\section*{Readsorption bias in the pressure-rise method}

\subsection*{Premises and conventions}

A chamber of volume $V$ is isolated from its pump at time zero. Carbon monoxide enters the gas from the walls and from a hot-filament gauge. Part of it is captured again by the same surfaces. The pressure rise over an interval of length $t$ is to be turned into the release rate. The derivation uses these premises.

\begin{enumerate}
\item The gas is ideal, contains carbon monoxide alone, and has one uniform temperature $T$ and one uniform number density $n$.
\item The gross release is constant. It counts every molecule that enters the gas, whether from the walls or from the gauge.
\item The gauge captures molecules at the rate $nS_g$, with a constant speed $S_g$.
\item A molecule that strikes the wall, of area $A$, is captured with a constant probability $s$, whatever its speed and direction. Per unit volume of gas next to the wall, the molecules moving towards it have the velocities of a Maxwell distribution at $T$ with total density $n$.
\item A captured molecule stays captured until the interval ends.
\item No gas leaks in, and none leaves through the closed valve.
\item The pressure $p$ is the true carbon monoxide pressure, so the gauge reading is taken as free of calibration error.
\end{enumerate}

Running time is $t'$, with $0\le t'\le t$. The letter $t$ is kept for the full length of the interval. Release is positive when molecules enter the gas. If $\dot N_r$ molecules are released per unit time, the release rate in pressure--volume units is
\begin{equation}
Q=k_BT\,\dot N_r .
\label{eq:Qdef}
\end{equation}
Its unit is Pa\,m$^3$/s, and it refers to the stated temperature $T$.

\subsection*{Pumping speed of the wall and gauge}

Let $v$ be the velocity component towards a wall element, and let $m$ be the molecular mass. Molecules with component $v$ that lie within a distance $v\,dt'$ of the element reach it during $dt'$. The number arriving per unit area and time is therefore the density times the integral of $v$, weighted with its Maxwell distribution, over positive values:
\begin{equation}
\Phi=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;
e^{-mv^2/(2k_BT)}\,dv .
\label{eq:fluxint}
\end{equation}
The integral of $v\,e^{-bv^2}$ from zero to infinity is $1/(2b)$. With $b=m/(2k_BT)$ this gives
\begin{equation}
\Phi=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{n\bar v}{4},
\qquad
\bar v=\sqrt{\frac{8k_BT}{\pi m}} ,
\label{eq:flux}
\end{equation}
where $\bar v$ is the mean molecular speed. The wall captures the fraction $s$ of the arrivals, hence $sA\Phi$ molecules per unit time. Adding the gauge gives a total capture rate $nS_w$ with
\begin{equation}
S_w=S_g+\frac{sA\bar v}{4} .
\label{eq:Sw}
\end{equation}
Every quantity on the right is constant by premise, so $S_w$ is constant. It is a volume of gas cleared per unit time. The case $S_w>0$ is treated below, and the case without capture follows as a limit.

\subsection*{Pressure balance}

The gas holds $N=nV$ molecules. Release adds to this number and capture subtracts from it:
\begin{equation}
V\frac{dn}{dt'}=\dot N_r-nS_w .
\label{eq:number}
\end{equation}
Multiply by $k_BT$, which is constant, and use $p=nk_BT$ together with (\ref{eq:Qdef}):
\begin{equation}
V\frac{dp}{dt'}=Q-S_wp .
\label{eq:balance}
\end{equation}
The slope of the pressure curve thus measures the net release $Q-S_wp$. It equals the gross release $Q$ at zero pressure and falls below it as soon as the pressure is positive.

\subsection*{Solution of the balance}

Let the pressure at closing be $p_0\ge 0$. Write (\ref{eq:balance}) as $dp/dt'+(S_w/V)p=Q/V$ and multiply by $e^{S_wt'/V}$. By the product rule the left side becomes a single derivative:
\begin{equation}
\frac{d}{dt'}\left(p\,e^{S_wt'/V}\right)=\frac{Q}{V}\,e^{S_wt'/V} .
\label{eq:factor}
\end{equation}
Integration from zero to $t'$ gives
\begin{equation}
p(t')\,e^{S_wt'/V}-p_0=\frac{Q}{S_w}\left(e^{S_wt'/V}-1\right) .
\label{eq:integrated}
\end{equation}
Division by the exponential yields
\begin{equation}
p(t')=p_0\,e^{-S_wt'/V}+\frac{Q}{S_w}\left(1-e^{-S_wt'/V}\right) .
\label{eq:general}
\end{equation}
For a start from zero pressure the first term vanishes:
\begin{equation}
p(t')=\frac{Q}{S_w}\left(1-e^{-S_wt'/V}\right) .
\label{eq:zero}
\end{equation}
The pressure approaches the plateau $p_\infty=Q/S_w$, at which capture balances release. A flat pressure curve at the plateau therefore means zero net release, while the gross release is still $Q$.

\subsection*{Mean slope and the bias factor}

The pressure-rise method multiplies the mean slope by the volume. Its result is the apparent release
\begin{equation}
Q_{\rm app}=V\,\frac{p(t)-p_0}{t} .
\label{eq:appdef}
\end{equation}
Subtract $p_0$ from (\ref{eq:general}) at $t'=t$ and collect the terms:
\begin{equation}
p(t)-p_0=\left(\frac{Q}{S_w}-p_0\right)\left(1-e^{-S_wt/V}\right) .
\label{eq:rise}
\end{equation}
Define the dimensionless interval and the bias factor
\begin{equation}
x=\frac{S_wt}{V},\qquad f(x)=\frac{1-e^{-x}}{x} .
\label{eq:f}
\end{equation}
Insert (\ref{eq:rise}) into (\ref{eq:appdef}) and use $V/t=S_w/x$:
\begin{equation}
Q_{\rm app}=(Q-S_wp_0)\,f(x) .
\label{eq:appgeneral}
\end{equation}
With $p_0=0$ this is the central result:
\begin{equation}
Q_{\rm app}=Q\,\frac{1-e^{-x}}{x} .
\label{eq:main}
\end{equation}
The apparent release is the true release times $f(x)$. The relative underestimate is $1-f(x)$, and the correction is a division of $Q_{\rm app}$ by $f(x)$.

A nonzero start adds a second bias. Suppose that before closing a pump of speed $S_p$ held the chamber in a steady state with the same $Q$ and $S_w$. Then $0=Q-(S_w+S_p)p_0$, so $p_0=Q/(S_w+S_p)$, and (\ref{eq:appgeneral}) becomes
\begin{equation}
Q_{\rm app}=Q\,\frac{S_p}{S_p+S_w}\,f(x) .
\label{eq:pumped}
\end{equation}
The first factor does not depend on $t$. Shortening the interval removes the bias in $f$ and leaves the bias due to the starting pressure. The first factor tends to one when $S_p/S_w$ grows without bound.

\subsection*{Size of the bias}

Direct integration shows that the factor is an average of an exponential:
\begin{equation}
f(x)=\int_0^1 e^{-xu}\,du .
\label{eq:average}
\end{equation}
This has a direct meaning. For $p_0=0$, differentiation of (\ref{eq:zero}) gives the local slope $V\,dp/dt'=Q\,e^{-S_wt'/V}$. With $u=t'/t$ the local result is $Q\,e^{-xu}$, and the method averages it over the interval.

For $x>0$ and $0<u<1$ the integrand lies between $e^{-x}$ and 1, so
\begin{equation}
e^{-x}<f(x)<1 .
\label{eq:order}
\end{equation}
The method therefore underestimates $Q$ for every positive interval. Differentiation under the integral gives
\begin{equation}
f'(x)=-\int_0^1 u\,e^{-xu}\,du<0 ,
\label{eq:monotone}
\end{equation}
so a longer interval, a larger capture speed or a smaller volume increases the bias.

Bounds for short intervals follow from $e^{-y}\le 1$ for $y\ge 0$. Integrating this inequality from zero to $y$ gives $1-e^{-y}\le y$. Integrating once more gives $y-1+e^{-y}\le y^2/2$. Together,
\begin{equation}
1-y\le e^{-y}\le 1-y+\frac{y^2}{2} .
\label{eq:expbounds}
\end{equation}
Set $y=xu$ and integrate over $u$ from 0 to 1:
\begin{equation}
\frac{x}{2}-\frac{x^2}{6}\le 1-f(x)\le\frac{x}{2} .
\label{eq:bounds}
\end{equation}
To first order in $x$ the relative underestimate is half the dimensionless interval. The upper bound holds for every $x\ge 0$ and gives a design rule. The underestimate does not exceed a chosen $\delta$ if
\begin{equation}
t\le\frac{2\delta V}{S_w} .
\label{eq:design}
\end{equation}
For long intervals, $1-e^{-x}<1$ gives $f(x)<1/x$, hence
\begin{equation}
Q_{\rm app}<\frac{QV}{S_wt}=\frac{Vp_\infty}{t} .
\label{eq:long}
\end{equation}
The apparent release then reflects the plateau pressure divided by the waiting time. In the opposite limit, $S_w\to 0$ at fixed $t$ and $V$, (\ref{eq:bounds}) gives $f\to 1$ and the mean slope returns $Q$.

The bounding of $f(x)$ for short and long intervals is plotted against the dimensionless interval $x$, for a start from zero pressure. The upper bound is the smaller of 1 and $1/x$, and the lower bound is the larger of 0 and $1-x/2$. The bias factor starts along the line $1-x/2$, rises above it as $x$ grows, and approaches $1/x$ from below at long intervals.

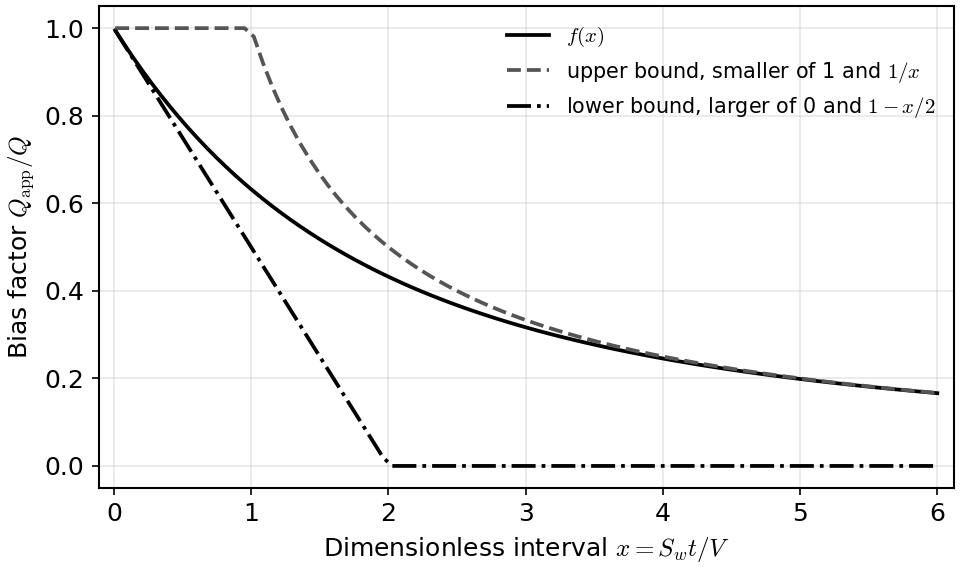

\subsection*{Account of the missing gas}

Integrate the balance (\ref{eq:balance}) over the interval and divide by $t$:
\begin{equation}
Q_{\rm app}=Q-S_w\bar p,\qquad
\bar p=\frac{1}{t}\int_0^t p(t')\,dt' .
\label{eq:account}
\end{equation}
The deficit equals the mean capture rate in pressure--volume units. For $p_0=0$, comparison with (\ref{eq:main}) gives the captured amount
\begin{equation}
S_w\int_0^t p(t')\,dt'=Qt\,[1-f(x)] .
\label{eq:captured}
\end{equation}
Of all molecules released, the fraction $f(x)$ is in the gas at the end and the fraction $1-f(x)$ is on the wall or in the gauge. The two capture rates have the constant ratio of their speeds. The gauge therefore holds the share $S_g/S_w$ of the captured molecules, and the wall holds the rest.

\subsection*{A fitted line keeps the bias}

Replace the two end readings by a least-squares line through a continuous record, with $p_0=0$ and $u=t'/t$. The line $\alpha+\beta u$ minimises the integral of $(p-\alpha-\beta u)^2$ over $0\le u\le 1$. Setting the derivatives with respect to $\alpha$ and $\beta$ to zero gives
\begin{equation}
\int_0^1(p-\alpha-\beta u)\,du=0,\qquad
\int_0^1u\,(p-\alpha-\beta u)\,du=0 .
\label{eq:normal}
\end{equation}
Subtract half of the first condition from the second. The term in $\alpha$ drops out because $u-\frac12$ has zero mean, and the integral of $u(u-\frac12)$ is $\frac13-\frac14$. Hence
\begin{equation}
\beta=6\int_0^1(2u-1)\,p\,du
=6\int_0^1u(1-u)\,\frac{dp}{du}\,du .
\label{eq:beta}
\end{equation}
The second form follows by parts, since $-u(1-u)/2$ is an antiderivative of $u-\frac12$ and vanishes at both ends. From (\ref{eq:zero}), $dp/du=(Qt/V)\,e^{-xu}$. The fitted release $Q_{\rm fit}=V\beta/t$ is then $Q\,g(x)$ with
\begin{equation}
g(x)=6\int_0^1u(1-u)\,e^{-xu}\,du
=\frac{6\,[\,x-2+(x+2)e^{-x}\,]}{x^3} .
\label{eq:g}
\end{equation}
To compare the two factors, note that
\begin{equation}
1-6u(1-u)=\frac12\,\frac{d^2}{du^2}\left[u^2(1-u)^2\right] .
\label{eq:weight}
\end{equation}
The bracket and its first derivative vanish at $u=0$ and $u=1$. Two integrations by parts therefore give
\begin{equation}
f(x)-g(x)=\frac{x^2}{2}\int_0^1u^2(1-u)^2e^{-xu}\,du>0 .
\label{eq:compare}
\end{equation}
The line fit underestimates $Q$ more strongly than the two end readings do. The difference is of second order in $x$, so both methods share the first-order bias $x/2$.

\subsection*{Release rate from three pressures}

The curvature of the record contains the capture speed. Let $p_h=p(t/2)$ and $p_t=p(t)$, and put $q=e^{-x/2}$. Equation (\ref{eq:general}) says that the distance from the plateau shrinks by the factor $q$ in each half interval:
\begin{equation}
p_h-p_\infty=q\,(p_0-p_\infty),\qquad
p_t-p_\infty=q\,(p_h-p_\infty) .
\label{eq:halves}
\end{equation}
Subtract the first relation from the second. The plateau cancels, and for $p_0\ne p_\infty$
\begin{equation}
q=\frac{p_t-p_h}{p_h-p_0} .
\label{eq:q}
\end{equation}
The definition of $q$ gives $x=-2\ln q$, hence $S_w=-2(V/t)\ln q$. The first relation in (\ref{eq:halves}) gives $p_\infty=(p_h-qp_0)/(1-q)$. Since $Q=S_wp_\infty$,
\begin{equation}
Q=-2\,\frac{V\ln q}{t}\;\frac{p_h-q\,p_0}{1-q} .
\label{eq:recover}
\end{equation}
This recovers the gross release without prior knowledge of $S_w$. It rests on the same premises, in particular on constant $Q$ and $S_w$.

\subsection*{Illustration: carbon monoxide in a model chamber}

Take a model chamber with a volume of 0.05 m$^3$ and a wall area of 0.9 m$^2$ at 300 K. The molecular mass of carbon monoxide is set to 28.01 amu. The interval is 3600 s, and the start pressure is zero. Three parameters are assumed: a gauge speed $S_g$ of 10 cm$^3$/s, a wall capture probability $s$ of 5 × 10⁻⁸, and a true release $Q$ of 0.02 Pa\,cm$^3$/s. The results below belong to this model.

Equation (\ref{eq:flux}) gives a mean speed of 476 m/s. The wall then captures with a speed of 5.36 cm$^3$/s, and (\ref{eq:Sw}) gives a total $S_w$ of 15.4 cm$^3$/s. The remaining steps are:

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\
\hline
Dimensionless interval $x$ & 1.11 \\
Bias factor $f(x)$ & 0.605 \\
Pressure after half the interval, $p_h$ & 5.53 × 10⁻⁴ Pa \\
Pressure at the end, $p_t$ & 8.71 × 10⁻⁴ Pa \\
Apparent release $Q_{\rm app}$ & 0.0121 Pa\,cm$^3$/s \\
Line-fit factor $g(x)$ & 0.593 \\
\end{tabular}
\end{center}

The mean slope underestimates the true release by 39.5 percent. By (\ref{eq:captured}) this is also the share of released molecules that has been captured. Of the captured molecules, 65.1 percent are in the gauge.

The two pressures and the zero start give a $q$ of 0.575 by (\ref{eq:q}). Equation (\ref{eq:recover}) then returns 0.0200 Pa\,cm$^3$/s, the release that was put in. To keep the underestimate within 5 percent by the design rule (\ref{eq:design}), the interval in this model must be no longer than 326 s.